\section*{Voltammetric spike at an order--disorder transition}

\textbf{Conventions.} An adsorbate lattice has $M$ equivalent sites, $n_s$ per unit area, and each site holds at most one particle. The potential $U$ rises at the rate $v=dU/dt>0$, and anodic current is positive. The electrosorption valency $\gamma$ is the number of electrons that the metal receives when one particle adsorbs, taken as independent of $U$ and coverage. The layer is in equilibrium at each potential, the solution composition is fixed, and $j$ is the adsorption current density. The letter $e$ in $e/k_BT$ is the elementary charge, and $q_{ML}=en_s$. Critical laws refer to $M\to\infty$.

\subsection*{Problem 1. Current and number fluctuations}

One species adsorbs, with activity $z=\exp[(\mu_0+\gamma eU)/k_BT]$. Express $j$ through the fluctuations of its particle number $N$.

\textbf{Solution.} Let $\Omega_N$ be the sum of the Boltzmann factors of the lateral interactions over all arrangements of $N$ particles. Then
\begin{equation}
\Xi=\sum_N \Omega_N z^N,\qquad
\langle N\rangle=\frac{\partial\ln\Xi}{\partial\ln z},\qquad
\frac{\partial\langle N\rangle}{\partial\ln z}=\langle N^2\rangle-\langle N\rangle^2 .
\end{equation}
The adsorption charge per area is $q_{ML}\gamma\langle N\rangle/M$, and $d\ln z/dU=\gamma e/k_BT$. The chain rule gives
\begin{equation}
j=q_{ML}\,v\,\gamma^2\,\frac{e}{k_BT}\,\frac{\langle N^2\rangle-\langle N\rangle^2}{M}.
\end{equation}
One factor $\gamma$ comes from the charge per particle, the other from the response of the activity to $U$.

\subsection*{Problem 2. Copper and sulfate on shared sites}

On a triangular lattice, sulfate (activity $z_S$, valency $\gamma_S>0$) excludes sulfate from the six neighbouring sites. Copper (activity $y$, valency $\gamma_C<0$) occupies any site free of sulfate and has no further interaction. Reduce the model to one species and find $j$.

\textbf{Solution.} For a given arrangement of $N$ sulfates, each of the $M-N$ free sites contributes a factor $1+y$. Hence
\begin{equation}
\Xi=(1+y)^M\sum_N\Omega_N z^N,\qquad z=\frac{z_S}{1+y},
\end{equation}
where $\Omega_N$ counts the allowed sulfate arrangements. This is the hard-hexagon lattice gas with activity $z$.

The number of electrons transferred is $K=\gamma_SN+\gamma_CN_C$. The steps of Problem 1, applied to $K$, give $d\langle K\rangle/dU=(e/k_BT)\,\mathrm{Var}(K)$. At fixed $N$, the copper number $N_C$ is binomial with $M-N$ trials and probability $p=y/(1+y)$. Its conditional mean is $p(M-N)$ and its conditional variance is $p(1-p)(M-N)$. The law of total variance then yields
\begin{equation}
j=q_{ML}v\frac{e}{k_BT}\left[g^2\chi+\gamma_C^2\,p(1-p)(1-\theta)\right],\qquad g=\gamma_S-\gamma_Cp,
\end{equation}
with $\theta=\langle N\rangle/M$ and $\chi=(\langle N^2\rangle-\langle N\rangle^2)/M=d\theta/d\ln z$. Thus $g$ is the effective valency of the hexagon gas: a sulfate that enters displaces $p$ copper atoms on average. From $z=z_S/(1+y)$,
\begin{equation}
\frac{d\ln z}{dU}=\frac{e}{k_BT}\,g>0 ,
\end{equation}
so $z$ rises with $U$ and passes its critical value at one potential $U_c$.

\subsection*{Problem 3. Critical coverage law of hard hexagons}

Define, for $|x|<1$,
\begin{equation}
\begin{aligned}
Q(x)&=\prod_{n\ge1}(1-x^n),\qquad P(x)=\frac{Q(x)}{Q(x^2)},\\
G(x)&=\prod_{n\ge1}\frac{1}{(1-x^{5n-4})(1-x^{5n-1})},\\
H(x)&=\prod_{n\ge1}\frac{1}{(1-x^{5n-3})(1-x^{5n-2})}.
\end{aligned}
\end{equation}
Baxter's solution for the disordered phase, $0<z<z_c$, is, with $0<t<1$,
\begin{equation}
z=t\left[\frac{H(-t)}{G(-t)}\right]^5,\qquad
\theta=t\,G(-t)\,H(t^6)\,\frac{P(-t^3)}{P(-t)} .
\end{equation}
Find $z_c$, $\theta_c$ and the approach to them as $t\to1$.

\textbf{Solution.} Put $t=e^{-\epsilon}$ and $w=e^{-2\pi^2/(15\epsilon)}$, so that $w\to0$ at the transition. Ramanujan's identity for $H/G$ at argument $-t$ reads
\begin{equation}
11+\frac1z-z=\frac{Q(-t)^6}{t\,Q(-t^5)^6}.
\end{equation}
The modular transformations of $Q$ are, for $s>0$,
\begin{equation}
\begin{aligned}
Q(e^{-s})&=\sqrt{\tfrac{2\pi}{s}}\;e^{s/24-\pi^2/(6s)}\,Q(e^{-4\pi^2/s}),\\
Q(-e^{-s})&=\sqrt{\tfrac{\pi}{s}}\;e^{s/24-\pi^2/(24s)}\,Q(-e^{-\pi^2/s}).
\end{aligned}
\end{equation}
The second one turns the right side of the identity into $5^3w^{3/2}[1+O(w^{3/2})]$. At $w=0$ this leaves $z_c-1/z_c=11$, so
\begin{equation}
z_c=\frac{11+5\sqrt5}{2}=\varphi^5,\qquad \varphi=\frac{1+\sqrt5}{2},
\end{equation}
with the value $z_c=11.09$. Let $\delta=1-z/z_c$. Since $z_c+1/z_c=5\sqrt5$, the left side is $5\sqrt5\,\delta+O(\delta^2)$, and therefore
\begin{equation}
w=\tfrac15\,\delta^{2/3}\,[1+O(\delta)].
\end{equation}

For the coverage, use $G(x)H(x)=Q(x^5)/Q(x)$ to eliminate $G(-t)$ and $H(t^6)$ in favour of $Q$, $z$ and $r(t^6)$, where $r(x)=x^{1/5}H(x)/G(x)$. The result is
\begin{equation}
\theta=\frac{t^{1/2}\,r(t^6)^{1/2}}{z^{1/10}}\;
\frac{[Q(-t^5)\,Q(t^{30})]^{1/2}\,Q(-t^3)\,Q(t^2)}{[Q(-t)\,Q(t^6)]^{3/2}} .
\end{equation}
When the $Q$ factors are transformed, all exponentials in $\epsilon$ and $1/\epsilon$ in their prefactors cancel together with $t^{1/2}$, and the square roots combine to $1/\sqrt5$. Among the transformed $Q$ factors, $Q(w)^{1/2}=1-\tfrac12w+O(w^2)$ and $Q(-w^{3/2})^{1/2}=1+\tfrac12w^{3/2}+O(w^3)$ contribute up to order $w^{3/2}$. The Rogers--Ramanujan transformation
\begin{equation}
r(e^{-s})=\frac{1-\varphi r'}{\varphi+r'},\qquad r'=r(e^{-4\pi^2/s}),
\end{equation}
with $s=6\epsilon$ has $r'=w+O(w^6)$, so $r(t^6)^{1/2}=\varphi^{-1/2}[1-\tfrac{\sqrt5}{2}w+O(w^2)]$. Collecting factors,
\begin{equation}
\theta=\theta_c\left(\frac{z}{z_c}\right)^{-1/10}\left[1-\varphi w+\tfrac12w^{3/2}+O(w^2)\right],\qquad
\theta_c=\frac{1}{\sqrt5\,\varphi}=\frac{5-\sqrt5}{10},
\end{equation}
with the value $\theta_c=0.276$. Inserting $w(\delta)$ gives
\begin{equation}
\theta=\theta_c-5^{-3/2}\delta^{2/3}+\frac{\delta}{25}+O(\delta^{4/3}).
\end{equation}
For $z>z_c$, where one of three $\sqrt3\times\sqrt3$ sublattices is preferred, Baxter's solution for the ordered phase has the corresponding expansion of the mean coverage,
\begin{equation}
\theta=\theta_c+5^{-3/2}|\delta|^{2/3}-\frac{|\delta|}{25}+O(|\delta|^{4/3}).
\end{equation}

\subsection*{Problem 4. Shape and charge of the spike}

Find $\chi$ and the singular current near $U_c$. Is the charge under the spike finite?

\textbf{Solution.} Let $\tau=\ln(z/z_c)$, so that $\delta=-\tau+O(\tau^2)$. Differentiating the two expansions gives the same law on both sides,
\begin{equation}
\chi=\frac{d\theta}{d\tau}=\frac{2}{3}\,5^{-3/2}|\tau|^{-1/3}-\frac1{25}+O(|\tau|^{1/3}).
\end{equation}
To first order, $\tau=g\,e(U-U_c)/k_BT$, with $g$ taken at $U_c$. The leading current is
\begin{equation}
j\simeq q_{ML}\,v\,\frac{e}{k_BT}\,g^2\,\frac{2}{3\cdot5^{3/2}}\left|\frac{g\,e(U-U_c)}{k_BT}\right|^{-1/3}.
\end{equation}
It diverges as $|U-U_c|^{-1/3}$. A single species of valency $\gamma$ follows the same law with $g$ replaced by $\gamma$.

Integrating the $g^2\chi$ term over $|U-U_c|<\Delta$, with $\tau_\Delta=ge\Delta/k_BT$ and the two terms of $\chi$ shown, gives the charge
\begin{equation}
q_\Delta=2\,q_{ML}\,g\left[5^{-3/2}\tau_\Delta^{2/3}-\frac{\tau_\Delta}{25}\right].
\end{equation}
This is finite and vanishes with $\Delta$: the current diverges, while the coverage stays continuous.

\subsection*{Problem 5. The Ising-class case}

Hard squares, a square lattice with nearest-neighbour exclusion, order as $c(2\times2)$. Take as given the numerical critical point $z_c=3.7962$, $\theta_c=0.3677$ and membership of the Ising class, in the form
\begin{equation}
\frac{\ln\Xi}{M}=f_{\rm reg}(\tau)-\frac A2\,\tau^2\ln|\tau|,\qquad A>0,
\end{equation}
with $f_{\rm reg}$ smooth. Find the current of one species of valency $\gamma$.

\textbf{Solution.} Two derivatives with respect to $\tau=\ln(z/z_c)$ give
\begin{equation}
\chi=-A\ln|\tau|-\tfrac32A+f_{\rm reg}''(\tau).
\end{equation}
By Problem 1,
\begin{equation}
j=q_{ML}v\gamma^2\frac{e}{k_BT}\left[-A\ln\left|\frac{\gamma e(U-U_c)}{k_BT}\right|+O(1)\right].
\end{equation}
The divergence is logarithmic. Since $|\tau|^{1/3}\ln|\tau|\to0$, it is weaker than that of hard hexagons.

\subsection*{Problem 6. Copper and sulfate on Au(111)}

Apply the model of Problem 2 to copper and sulfate on a triangular lattice of sites on Au(111), at $T=298$ K and $v=1$ mV/s. The model parameters are assumed: $n_s=14$ sites per nm$^2$, $\gamma_S=2$, $\gamma_C=-2$, and at $U_c$ a copper occupancy $p=0.9$ of the sulfate-free sites. Find the coverages at $U_c$ and the current near it.

\textbf{Solution.} At $U_c$ the sulfate coverage is $\theta_c=0.276$ and the copper coverage is $p(1-\theta_c)=0.651$. Above $U_c$ the sulfate prefers one $\sqrt3\times\sqrt3$ sublattice. If that sublattice were full, sulfate would cover $1/3$ of the sites and copper, at the same $p$, on average $2p/3=0.600$.

The effective valency is $g=\gamma_S-\gamma_Cp=3.80$, and $q_{ML}=2.24$ C/m$^2$. The current scale is
\begin{equation}
q_{ML}v\,\frac{e}{k_BT}=87.3\ \mathrm{mA/m^2}.
\end{equation}
The copper term at $U_c$ is
\begin{equation}
q_{ML}v\,\frac{e}{k_BT}\,\gamma_C^2\,p(1-p)(1-\theta_c)=22.8\ \mathrm{mA/m^2},
\end{equation}
which stays finite. With the two terms of $\chi$ from Problem 4 and the copper term held at its value at $U_c$, the currents on either side of the transition are:

\begin{center}
\begin{tabular}{ccc}
$|U-U_c|$ (mV) & $g^2\chi$ term (mA/m$^2$) & total $j$ (mA/m$^2$)\\
\hline
0.1 & 256 & 279\\
0.01 & 610 & 632\\
0.001 & 1370 & 1390
\end{tabular}
\end{center}

Each tenfold approach to $U_c$ multiplies the leading $|U-U_c|^{-1/3}$ part by $10^{1/3}=2.15$. The charge of the $g^2\chi$ term within $0.1$ mV on both sides of $U_c$ is $q_\Delta=0.0818$ C/m$^2$, a fraction $0.0365$ of $q_{ML}$. In this model the spike marks the ordering of the sulfate, and the copper it displaces raises the effective valency from $\gamma_S$ to $g$.

The gain in current from this higher effective valency is plotted against the distance from $U_c$, with the two terms of $\chi$ and the copper term held at its value at $U_c$, for $T=298$ K, $v=1$ mV/s and $p=0.9$. The total current lies well above that of a single hard-hexagon species of valency $\gamma_S$ at the same $n_s$, and both rise towards $U_c$ along nearly straight lines, close to the $|U-U_c|^{-1/3}$ law. The copper term alone stays flat, so the gap between the two rising curves near $U_c$ comes almost entirely from the replacement of $\gamma_S$ by $g$.

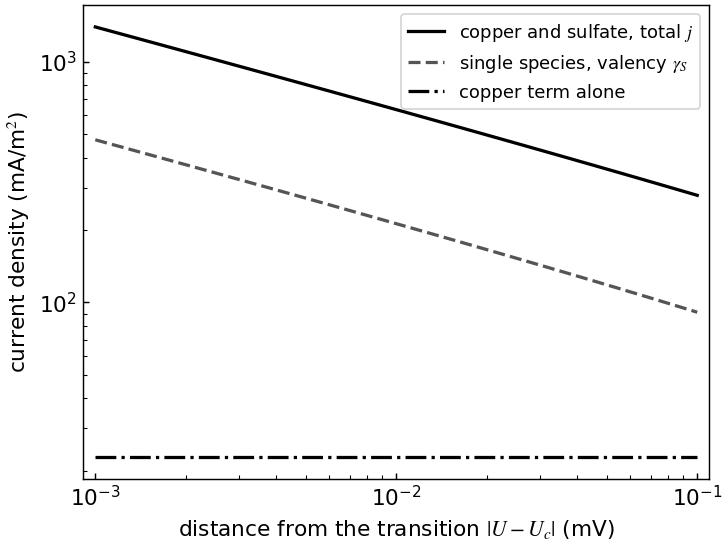

